\section{Accelerating virtual cathode and electroforming time}

A vacancy-rich, highly conducting region that grows from the cathode of an oxide crystal carries the cathode potential with it. The voltage then falls across a shrinking gap, the field in the gap rises, and the region grows faster. This appendix derives the growth law, the forming time and the current transient from a vacancy balance.

\subsection{Premises and conventions}

The crystal fills $0<z<L$ between plane electrodes of area $A$. The cathode lies at $z=0$ and has potential zero. The anode lies at $z=L$ and has potential $V>0$. All quantities depend on $z$ and the time $t$ alone, and the temperature $T$ is uniform and constant. The symbol $e$ denotes the positive elementary charge, and $E$ denotes the magnitude of the electric field, which points from anode to cathode.

The derivation uses the following premises.
\begin{enumerate}
\item A sharp boundary at $z=x(t)$ separates two uniform parts. The vacancy-rich region $0<z<x$ has vacancy density $n_1$. The gap $x<z<L$ has the lower density $n_0<n_1$.
\item Each oxygen vacancy carries charge $+2e$. The immobile acceptors form a background of charge density $-2en_0$, and the electrons and holes of the gap have no net charge. Both parts are neutral.
\item The vacancy-rich region conducts so well that its voltage drop is set to zero. The electrode contacts have no voltage drop either.
\item Vacancies in the gap drift with speed $\mu_vE$, where the mobility $\mu_v$ is constant.
\item The anode creates vacancies by releasing oxygen from the crystal, at the rate that keeps the gap density at $n_0$.
\item Growth starts from the cathode, so $x(0)=0$.
\end{enumerate}

Neutrality fixes the electron density $n_e$ of the vacancy-rich region. Its charge density is $2en_1-2en_0-en_e=0$, hence
\begin{equation}
n_e=2(n_1-n_0).
\label{eq:electrons}
\end{equation}
The added vacancies are thus compensated by electrons, two for each vacancy.

\subsection{Field in the gap}

By Gauss's law, the field in a neutral gap of uniform permittivity does not depend on $z$. By the third premise the boundary $z=x$ is at the cathode potential, so the whole voltage $V$ falls across the length $L-x$. Therefore
\begin{equation}
E=\frac{V}{L-x}.
\label{eq:field}
\end{equation}
The boundary acts as a cathode displaced by $x$, which is the meaning of the term virtual cathode.

The field falls from $E$ to zero at the boundary. Gauss's law requires a negative sheet charge there, which is supplied by electrons. It therefore does not enter the count of vacancies. The displacement current that changes this sheet charge is omitted below, so every current is a conduction current.

\subsection{Speed of the boundary}

Vacancies are positive and drift towards the cathode, whereas the boundary moves towards the anode. The two speeds are linked by conservation of vacancies. Consider a slab $z_1<z<z_2$ with fixed faces and $z_1<x<z_2$. The number of vacancies in it per unit area is
\begin{equation}
N=n_1(x-z_1)+n_0(z_2-x).
\end{equation}
Its rate of change is
\begin{equation}
\frac{dN}{dt}=(n_1-n_0)\frac{dx}{dt}.
\label{eq:storage}
\end{equation}

The face at $z_2$ lies in the gap, and vacancies enter through it at the rate $n_0\mu_vE$ per unit area. The face at $z_1$ lies in the vacancy-rich region, where the field is zero, so no drift flux leaves through it. The density is uniform at each face, so neither face carries a diffusion flux. Equating the inflow to Eq.~\eqref{eq:storage} gives
\begin{equation}
(n_1-n_0)\frac{dx}{dt}=n_0\mu_vE.
\label{eq:balance}
\end{equation}
With the density ratio $r=n_1/n_0>1$, this becomes
\begin{equation}
\frac{dx}{dt}=\mu E,\qquad \mu=\frac{\mu_v}{r-1}.
\label{eq:mobility}
\end{equation}
The coefficient $\mu$ is the mobility of the boundary. It equals the vacancy mobility when $r=2$, and it is smaller when $r>2$ because more vacancies must then arrive for each unit of advance. Inserting Eq.~\eqref{eq:field} yields the growth law
\begin{equation}
\frac{dx}{dt}=\frac{\mu V}{L-x}.
\label{eq:growth}
\end{equation}

\subsection{Integration and forming time}

Multiplication of Eq.~\eqref{eq:growth} by $-2(L-x)$ turns its left side into a total derivative:
\begin{equation}
\frac{d}{dt}(L-x)^2=-2(L-x)\frac{dx}{dt}=-2\mu V.
\label{eq:square}
\end{equation}
The square of the gap length therefore falls linearly in time at constant voltage. Integration from $x(0)=0$ gives
\begin{equation}
(L-x)^2=L^2-2\mu Vt.
\end{equation}
Since $x\leq L$, the gap length is the non-negative root, and
\begin{equation}
x(t)=L-\sqrt{L^2-2\mu Vt}.
\label{eq:position}
\end{equation}

Forming is complete when the boundary reaches the anode. Setting $x=L$ gives the forming time
\begin{equation}
t_f=\frac{L^2}{2\mu V}.
\label{eq:forming}
\end{equation}
In terms of $t_f$, the position is
\begin{equation}
\frac{x}{L}=1-\sqrt{1-\frac{t}{t_f}},\qquad 0\leq t\leq t_f.
\label{eq:scaled}
\end{equation}
The boundary reaches the middle of the crystal when $\sqrt{1-t/t_f}=1/2$, that is, at $t=3t_f/4$. The second half of the path takes the remaining quarter of the forming time.

For comparison, let the field keep its initial value $V/L$. The boundary would then move at the constant speed $\mu V/L$ and cross the crystal in
\begin{equation}
t_c=\frac{L}{\mu V/L}=\frac{L^2}{\mu V}=2t_f.
\label{eq:constant}
\end{equation}
The rise of the field halves the crossing time. This comparison concerns the same boundary with the same $\mu$. The transit time of a vacancy in the field $V/L$ is a different quantity, $t_v=L^2/(\mu_vV)$, and Eq.~\eqref{eq:mobility} gives
\begin{equation}
\frac{t_f}{t_v}=\frac{r-1}{2}.
\label{eq:transit}
\end{equation}
The forming time is half the vacancy transit time if $r=2$.

The time $t/t_f$ at which the boundary reaches the position $x/L$ is plotted for the rising field $V/(L-x)$ and for a field kept at $V/L$, with the same constant $V$ and $\mu$ in both cases. The curves start with a common slope, but the one for the rising field flattens towards the anode, because the boundary needs ever less time for each further step. It passes the middle of the crystal at $t=3t_f/4$ and ends at half the crossing time of the constant field.

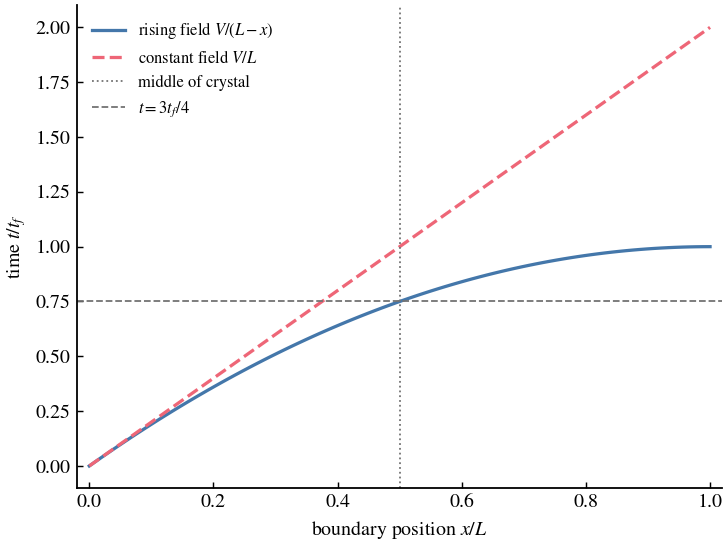

\subsection{Acceleration}

Differentiating Eq.~\eqref{eq:growth} once more, with $V$ constant, gives
\begin{equation}
\frac{d^2x}{dt^2}=\frac{\mu V}{(L-x)^2}\frac{dx}{dt}
=\frac{\mu^2V^2}{(L-x)^3}>0.
\label{eq:acceleration}
\end{equation}
The boundary accelerates throughout its motion. Expansion of Eq.~\eqref{eq:position} in powers of $t$ shows how the acceleration enters:
\begin{equation}
x=\frac{\mu V}{L}t+\frac{\mu^2V^2}{2L^3}t^2+\cdots.
\label{eq:early}
\end{equation}
The first term is the motion in the constant field $V/L$. The second is half the initial acceleration times $t^2$.

\subsection{Voltage ramp}

Equation~\eqref{eq:square} also holds when $V$ depends on time, because its derivation does not differentiate $V$. For a ramp $V=\beta t$ with constant $\beta>0$, integration to the end of forming gives
\begin{equation}
L^2=2\mu\int_0^{t_r}\beta t\,dt=\mu\beta t_r^2,
\end{equation}
and hence
\begin{equation}
t_r=\frac{L}{\sqrt{\mu\beta}},\qquad
V(t_r)=\beta t_r=L\sqrt{\frac{\beta}{\mu}}.
\label{eq:ramp}
\end{equation}
The voltage at which a ramp completes forming therefore grows as the square root of the ramp rate.

\subsection{Current and charge}

Let the gap have a constant conductivity $\sigma_0$, which includes the contribution of the vacancies. At constant $V$, the magnitude of the current density is
\begin{equation}
J=\sigma_0E=\frac{\sigma_0V}{L-x}
=\frac{\sigma_0V}{L}\left(1-\frac{t}{t_f}\right)^{-1/2}.
\label{eq:current}
\end{equation}
The current has doubled when the boundary is at the middle of the crystal, at $t=3t_f/4$. It diverges at $t_f$, but its time integral is finite:
\begin{equation}
Q=\int_0^{t_f}J\,dt=\frac{\sigma_0V}{L}\,2t_f=\frac{\sigma_0L}{\mu}.
\label{eq:charge}
\end{equation}
The charge per unit area needed for forming does not depend on the voltage. The reason is that $J$ and $dx/dt$ are both proportional to $E$, so that $J\,dt=(\sigma_0/\mu)\,dx$.

If vacancies alone carry the current in the gap, then $\sigma_0=2en_0\mu_v$. With Eq.~\eqref{eq:mobility}, the forming charge becomes
\begin{equation}
Q=2en_0(r-1)L=2e(n_1-n_0)L.
\label{eq:bookkeeping}
\end{equation}
By Eq.~\eqref{eq:electrons}, this is the charge of the electrons that compensate the added vacancies in the fully transformed crystal. The vacancy balance and the charge balance agree.

\subsection{Series resistor}

A resistor $R_s$ between source and crystal removes the divergence. Let $V$ now be the constant source voltage. The current is $A\sigma_0E$, and the voltage balance reads
\begin{equation}
V=A\sigma_0ER_s+E(L-x).
\end{equation}
With the length $\ell=A\sigma_0R_s$, the field and the growth law are
\begin{equation}
E=\frac{V}{L+\ell-x},\qquad
\frac{dx}{dt}=\frac{\mu V}{L+\ell-x}.
\label{eq:resistor}
\end{equation}
The resistor acts like an additional gap of fixed length $\ell$. Separation of variables gives the forming time
\begin{equation}
t_f^{(s)}=\frac{1}{\mu V}\int_0^L(L+\ell-x)\,dx
=\frac{L^2+2\ell L}{2\mu V}
=t_f\left(1+\frac{2\ell}{L}\right).
\label{eq:resistortime}
\end{equation}
The final speed is now finite and equals $\mu V/\ell$. At the initial speed $\mu V/(L+\ell)$, the crossing would take $L(L+\ell)/(\mu V)$. The ratio of the forming time to this time is
\begin{equation}
\frac{L+2\ell}{2(L+\ell)}.
\end{equation}
It rises from $1/2$ at $\ell=0$ towards 1 as $\ell/L\to\infty$. The factor $1/2$ thus belongs to a fixed voltage across the crystal.

\subsection{The last part of the gap}

Without a resistor the field of Eq.~\eqref{eq:field} diverges as the gap closes, so the premise of constant mobility is applied to ever higher fields. The weight of this last stage follows from the growth law. Closing the final length $g$ takes
\begin{equation}
\Delta t=\int_{L-g}^{L}\frac{L-x}{\mu V}\,dx
=\frac{g^2}{2\mu V}=\left(\frac{g}{L}\right)^2t_f.
\label{eq:last}
\end{equation}
Suppose that Eq.~\eqref{eq:growth} holds until the gap has shrunk to $g$, and that the boundary afterwards moves at least as fast as this law states. The last stage then takes at most $\Delta t$, and the total forming time lies between $t_f-\Delta t$ and $t_f$.

\subsection{Numerical illustration}

Consider a model crystal patterned on Fe-doped SrTiO$_3$, with Fe as the immobile acceptor. The electrode spacing is 1 mm, the temperature is 500 K and the applied voltage is 100 V, without a series resistor. The vacancy diffusion coefficient at this temperature is assumed to be $D=$ 10⁻⁹ cm$^2$/s, and the density ratio is assumed to be $r=$ 4.

For dilute, non-interacting vacancies of charge $2e$ near equilibrium, the Nernst--Einstein relation gives
\begin{equation}
\mu_v=\frac{2eD}{k_BT}.
\end{equation}
Its value is 4.64 × 10⁻⁸ cm$^2$/(V\,s). Equation~\eqref{eq:mobility} then gives a boundary mobility of 1.55 × 10⁻⁸ cm$^2$/(V\,s). The initial field is 1000 V/cm, and the initial speed of the boundary is 155 nm/s.

Combining the Nernst--Einstein relation with Eqs.~\eqref{eq:mobility} and~\eqref{eq:forming} yields
\begin{equation}
t_f=\frac{(r-1)k_BT\,L^2}{4eDV}.
\label{eq:final}
\end{equation}
The forming time is 3230 s. At the constant initial speed, the crossing would take 6460 s, twice as long. The vacancy transit time in the initial field is 2150 s.

The boundary reaches the middle of the crystal after 2420 s and covers the second half in 808 s. According to Eq.~\eqref{eq:last}, the final 0.01 mm take 0.323 s. These times follow from the assumed $D$ and $r$ and are therefore properties of the model crystal.